Dear colleague,

The hopping between neighbouring s orbitals can be estimated without evaluating any orbital integral. One requires the tight-binding band to share a chosen feature with the free-electron band of the same lattice. The hopping then takes the form

$$V_{ss\sigma}=-\eta\,\frac{\hbar^2}{m d^2},\tag{1}$$

where $d$ is the nearest-neighbour distance, $m$ the free-electron mass, and $\eta$ a pure number fixed by the lattice and by the feature chosen. Below I derive $\eta$ for the chain, the simple cubic lattice and the bcc lattice, and then use the bcc result in a model of the potassium 4s band.

## Premises

1. Each of the $N$ sites $\mathbf R$ of a Bravais lattice carries one s orbital $|\mathbf R\rangle$. The orbitals are orthonormal, and the boundary conditions are periodic.
2. The Hamiltonian has diagonal elements $\varepsilon$ and real elements $V\equiv V_{ss\sigma}$ between nearest neighbours. All other elements are zero. Since s orbitals are spherical, $V$ is the same for every bond direction.
3. The reference is an electron of mass $m$ in a constant potential. Folded into the first Brillouin zone, its lowest branch is
$$E_{\rm free}(\mathbf k)=E_0+\frac{\hbar^2}{2m}\min_{\mathbf G}|\mathbf k+\mathbf G|^2,\tag{2}$$
with $\mathbf G$ running over the reciprocal lattice.
4. The constant $E_0$ is chosen so that both bands have the same energy at $\mathbf k=0$, which is to be the minimum of both. One further condition fixes $V$:
   - **Width matching:** both bands rise by the same energy from $\mathbf k=0$ to the zone boundary along [100], or to the zone boundary of the chain.
   - **Mass matching:** both bands have the same curvature at $\mathbf k=0$.

## The tight-binding band

Take the Bloch sum

$$|\mathbf k\rangle=\frac{1}{\sqrt N}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}|\mathbf R\rangle .$$

Project $H|\mathbf k\rangle$ on the orbital at $\mathbf R'$. By premise 2, the contributing orbitals sit at $\mathbf R'$ itself and at $\mathbf R'+\boldsymbol\delta$, where $\boldsymbol\delta$ runs over the $z$ nearest-neighbour vectors:

$$\langle\mathbf R'|H|\mathbf k\rangle=\frac{e^{i\mathbf k\cdot\mathbf R'}}{\sqrt N}\Big(\varepsilon+V\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}\Big).$$

The bracket does not depend on $\mathbf R'$, so $|\mathbf k\rangle$ is an eigenstate and the bracket is its energy. The vectors $\boldsymbol\delta$ come in pairs $\pm\boldsymbol\delta$, so the imaginary parts cancel:

$$E(\mathbf k)=\varepsilon+V\sum_{\boldsymbol\delta}\cos(\mathbf k\cdot\boldsymbol\delta).\tag{3}$$

This also settles the sign of $V$. Each cosine is at most 1, and all of them equal 1 at $\mathbf k=0$. The sum is therefore largest there, and $\mathbf k=0$ is the band minimum if $V<0$ and the maximum if $V>0$. Premise 4 asks for a minimum, so $V=-|V|$.

## Chain and simple cubic lattice

For a chain of spacing $d$, the neighbours at $\pm d$ give

$$E(k)=\varepsilon-2|V|\cos kd .$$

From $k=0$ to $k=\pi/d$ the cosine goes from $1$ to $-1$, so the band rises by $4|V|$.

For the free electron at $k=\pi/d$, the reciprocal vectors $2\pi n/d$ give $|k+G|=(\pi/d)|2n+1|$. The smallest value is $\pi/d$, because $2n+1$ is odd. The free-electron rise is thus $\hbar^2\pi^2/(2md^2)$, and width matching reads

$$4|V|=\frac{\hbar^2\pi^2}{2md^2}\quad\Longrightarrow\quad V=-\frac{\pi^2}{8}\,\frac{\hbar^2}{md^2}.\tag{4}$$

For mass matching, expand the cosine to second order:

$$E(k)=\varepsilon-2|V|+|V|d^2k^2+\dots$$

Equating the quadratic term to $\hbar^2k^2/2m$ gives

$$V=-\frac12\,\frac{\hbar^2}{md^2}.\tag{5}$$

The simple cubic lattice has six neighbours, at distance $d$ along the axes, and

$$E(\mathbf k)=\varepsilon-2|V|(\cos k_xd+\cos k_yd+\cos k_zd).$$

Along [100] the last two cosines stay equal to 1, so the rise to $k_x=\pi/d$ is again $4|V|$. In the free-electron branch, the $y$ and $z$ components of $\mathbf G$ can only add to $|\mathbf k+\mathbf G|^2$, so the minimum is the same as for the chain. Near $\mathbf k=0$ the quadratic term is $|V|d^2(k_x^2+k_y^2+k_z^2)$. Equations (4) and (5) therefore hold for the simple cubic lattice too.

The two values of $|V|$ differ by the factor $\pi^2/4$. The reason is visible in the chain: the parabola fitted at the bottom, $|V|d^2k^2$, reaches $\pi^2|V|$ at $k=\pi/d$, while the cosine band reaches $4|V|$. A single hopping parameter cannot give both the free-electron width and the free-electron mass.

## The bcc lattice

Let $a$ be the edge of the conventional cube. The eight neighbours sit at $\boldsymbol\delta=\tfrac a2(\pm1,\pm1,\pm1)$, so $d=\sqrt3\,a/2$. The three signs are independent, and the sum over neighbours factorises:

$$\sum_{\boldsymbol\delta}e^{i\mathbf k\cdot\boldsymbol\delta}=\prod_{j=x,y,z}\left(e^{ik_ja/2}+e^{-ik_ja/2}\right).$$

Each factor is twice a cosine, hence

$$E(\mathbf k)=\varepsilon-8|V|\cos\frac{k_xa}{2}\cos\frac{k_ya}{2}\cos\frac{k_za}{2}.\tag{6}$$

**The zone boundary along [100].** The reciprocal vectors are $\mathbf G=(2\pi/a)(n_1,n_2,n_3)$ with integer $n_j$ and even $n_1+n_2+n_3$. Integers are needed for the cube translations, and the even sum makes $e^{i\mathbf G\cdot\boldsymbol\delta}=1$ for the body-centre translations. Write $\mathbf k=(2\pi/a)(x,0,0)$ with $0\le x\le1$. Then

$$|\mathbf k+\mathbf G|^2=\left(\frac{2\pi}{a}\right)^2\left[(x+n_1)^2+n_2^2+n_3^2\right].$$

There are two cases. If $n_2$ or $n_3$ is nonzero, the bracket is at least 1, hence at least $x^2$. If both vanish, $n_1$ is even, and $|x+n_1|\ge x$ for $0\le x\le1$. The minimum is therefore $x^2$, reached with $\mathbf G=0$. At $x=1$ the vector with $n_1=-2$ gives the same length, which marks the zone boundary. This point is called H, and

$$E_{\rm free}({\rm H})-E_{\rm free}(0)=\frac{\hbar^2}{2m}\left(\frac{2\pi}{a}\right)^2=\frac{2\pi^2\hbar^2}{ma^2}.$$

**Width matching.** At H the first cosine in (6) is $\cos\pi=-1$ and the others are 1. The tight-binding band rises from $\varepsilon-8|V|$ to $\varepsilon+8|V|$, that is, by $16|V|$. Since the product of cosines lies between $-1$ and $1$, this is also the full width of the band. Equating the two rises, and then using $a^2=4d^2/3$,

$$|V|=\frac{\pi^2}{8}\,\frac{\hbar^2}{ma^2}\quad\Longrightarrow\quad V=-\frac{3\pi^2}{32}\,\frac{\hbar^2}{md^2}.\tag{7}$$

**Mass matching.** For small $\mathbf k$ each cosine is $1-k_j^2a^2/8$ to second order, so

$$E(\mathbf k)=\varepsilon-8|V|+|V|a^2k^2+\dots$$

The effective mass at the bottom, defined by $E\simeq E(0)+\hbar^2k^2/2m^*$, is

$$m^*=\frac{\hbar^2}{2|V|a^2}.\tag{8}$$

Setting $m^*=m$ gives

$$|V|=\frac12\,\frac{\hbar^2}{ma^2}\quad\Longrightarrow\quad V=-\frac38\,\frac{\hbar^2}{md^2}.\tag{9}$$

Written in terms of $a$, the bcc coefficients are the same $\pi^2/8$ and $1/2$ as in (4) and (5). Written in terms of the bond length $d$, both are reduced by the factor $3/4$. If you carry a coefficient from one lattice to another, you therefore need to check which length it refers to.

**The choice of the matching point.** The [100] direction in premise 4 matters. Take instead the point P, $\mathbf k=(\pi/a)(1,1,1)$. All three cosines in (6) vanish there, so the tight-binding rise is $8|V|$. For the free electron, each component of $\mathbf k+\mathbf G$ is a half-integer multiple of $2\pi/a$ and so has magnitude at least $\pi/a$. The rise is $3\pi^2\hbar^2/(2ma^2)$. Matching at P would give

$$|V|=\frac{3\pi^2}{16}\,\frac{\hbar^2}{ma^2}=\frac{9\pi^2}{64}\,\frac{\hbar^2}{md^2},$$

which is $3/2$ times the value in (7). No single nearest-neighbour hopping reproduces the free-electron energies at both H and P.

## Why the inverse square

In every case above, the power of $d$ has the same origin. Scale the lattice uniformly, keeping its type. Each zone-boundary wavevector is then a fixed number divided by $d$, and the free-electron energy there is proportional to $\hbar^2/(md^2)$. The tight-binding rise is a fixed number times $|V|$. For mass matching, the curvature is a fixed number times $|V|d^2$ and must equal $\hbar^2/m$. Both conditions give (1), with $\eta$ independent of $d$. Differentiation yields

$$\frac{dV}{dd}=-\frac{2V}{d}=\frac{2|V|}{d}.\tag{10}$$

The derivative is positive: on expansion the negative hopping moves towards zero. Equation (10) presupposes that the lattice expands uniformly and that the same feature is matched at every $d$.

## Illustration: a model of the bcc potassium 4s band

Let one s orbital per site of a bcc lattice represent the 4s band, with an assumed cube edge $a$ = 5.3 Å. The numbers that follow belong to this model. The bond length is $d=\sqrt3\,a/2$ = 4.59 Å. With $\hbar^2/m$ = 7.62 eV Å², the energy scale $\hbar^2/(md^2)$ is 0.362 eV. Equations (7) and (9) give the hoppings, $16|V|$ gives the widths, and (8) gives the masses:

| Condition | $V_{ss\sigma}$ (eV) | Band width (eV) | $m^*/m$ |
|---|---|---|---|
| Width matching | −0.335 | 5.35 | 0.405 |
| Mass matching | −0.136 | 2.17 | 1.00 |

The free-electron rise from $\mathbf k=0$ to H is 5.35 eV, which the first row reproduces at the price of a bottom mass of $4m/\pi^2$. The second row has the free-electron mass, but its width is smaller than the free-electron rise by the same factor $4/\pi^2$. For the width-matched band, (10) gives a hopping that moves towards zero at an initial rate of 0.146 eV per Å of bond expansion.

Matching the bcc band (6) to the free-electron branch by width or by mass gives the two tight-binding curves plotted here along [100], for $a$ = 5.3 Å and with all energies measured from $\mathbf k=0$. The width-matched band meets the free-electron parabola again at H but lies above it in between. The mass-matched band follows the parabola near $\mathbf k=0$ and then falls increasingly below it.

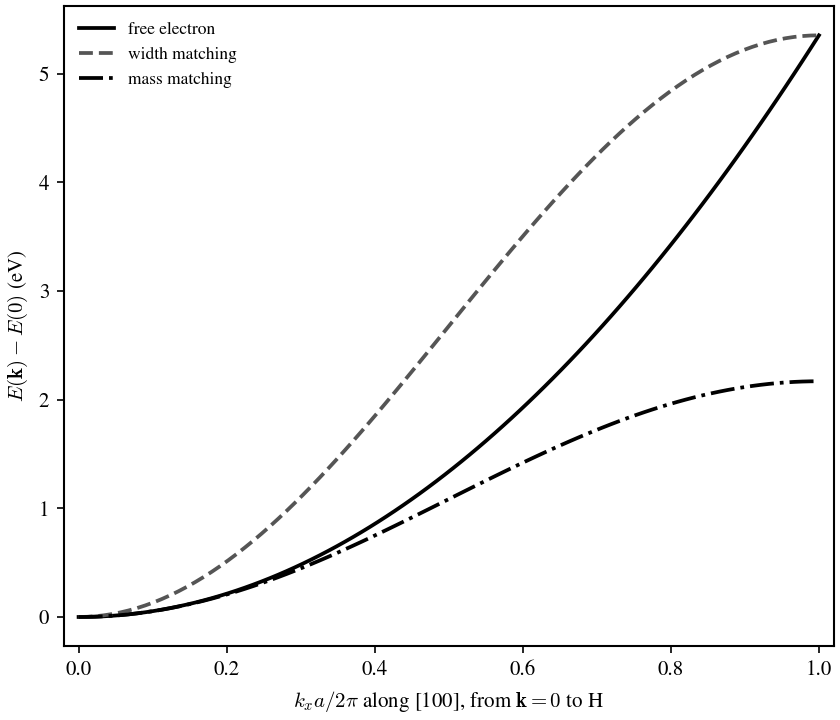

